A magnetic moment can be pictured as a small loop of current. Each piece of the loop contributes to the vector potential $A$ in proportion to 1/distance, and virtual electron–positron pairs in the vacuum strengthen that contribution slightly. A figure that pairs a sketch with a logarithmic plot of relative changes is best read in layers: first geometry, then one source, then the sum.

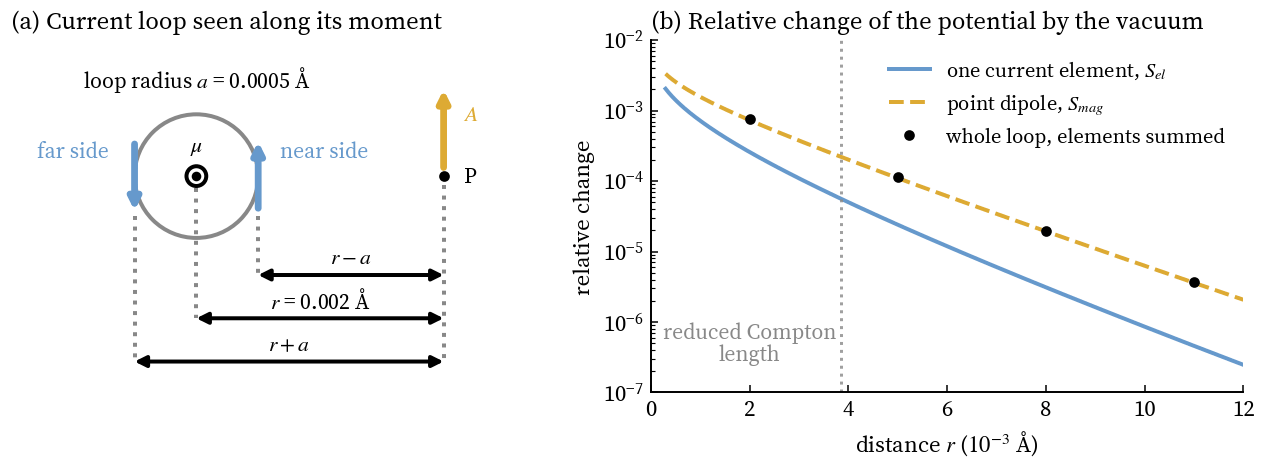

**1. The sketch: what gets added to what.** The two blue arrows point in opposite directions, so at P the far side of the loop subtracts from the near side. The near side wins because it is closer. In units of $10^{-3}$ Å, the distances to P are $r-a=1.5$ and $r+a=2.5$.

**2. The solid curve: one source at a time.** The vertical axis gives the extra potential divided by the potential without the vacuum effect, calculated to first order in the fine-structure constant. For a single current element, use the blue curve at that element's own distance from P. I read about $4\times10^{-4}$ at 1.5 and $1.7\times10^{-4}$ at 2.5.

**3. Combine the two.** Relative changes can't be subtracted directly. Turn each one back into an amount first, by multiplying it by 1/distance:

| | without vacuum effect | extra part |
|---|---|---|
| near side | $1/1.5=0.667$ | $2.7\times10^{-4}$ |
| far side | $-1/2.5=-0.400$ | $-0.7\times10^{-4}$ |
| sum | $0.267$ | $2.0\times10^{-4}$ |

The relative change of the sum is $2.0\times10^{-4}/0.267\approx7.5\times10^{-4}$, larger than that of either side alone. The far side cancels 60% of the near side's ordinary potential, but only about a quarter of its extra part. What survives the subtraction is therefore richer in the vacuum contribution.

**4. The black dots: the whole loop.** Our estimate used only two elements. The dots sum elements all around the loop, yet the leftmost one lies close to the estimate. To see why, split the loop into opposite pairs, each with a nearer and a farther element. The pairs add different amounts to $A$, but the ratio of extra to ordinary potential is nearly the same for each. Summing them makes both amounts grow and hardly changes their ratio.

**5. The dashed curve: let the loop shrink.** For a point dipole, the difference between near and far becomes a derivative with respect to distance. Applying it to $(1+S_{el})/r$ gives

$$S_{mag}=S_{el}-r\,\frac{dS_{el}}{dr},\qquad \frac{S_{mag}}{S_{el}}=1+kr,$$

where $k=-d\ln S_{el}/dr$ is the steepness of the blue curve. On a logarithmic axis, a vertical gap is a ratio, so this formula says that the *slope* of one curve fixes its *distance* from the other.

Try it at $r=8$. The blue curve falls from about $1.2\times10^{-5}$ at 6 to $9\times10^{-7}$ at 10, so

$$k\approx\frac{\ln(13.3)}{4}\approx0.65,\qquad 1+kr\approx6.2,$$

with $k$ in units of $1/(10^{-3}\ \text{Å})$. Now measure the gap at 8 by reading both curves there and dividing. You have predicted the height of the dashed curve from the solid one alone.

The formula also explains why the curves spread apart to the right. The blue curve becomes a little less steep, but $r$ grows faster than $k$ falls, so the product $kr$ increases.

**6. The dotted line: a ruler for the decay.** Neither curve has a kink at the reduced Compton length, $\hbar/mc$ with $m$ the electron mass. The line marks a scale, not a boundary. Creating a pair takes at least $2mc^2$, and this minimum energy corresponds to a decay by a factor $e$ over *half* the marked length, about 1.9 on this axis.

Compare that with the slope you just measured: $1/k\approx1.5$. The blue curve falls faster because pairs with more than the minimum energy also contribute, and their contributions have shorter ranges. As $r$ increases, these die out first, which is why the curve gradually becomes less steep.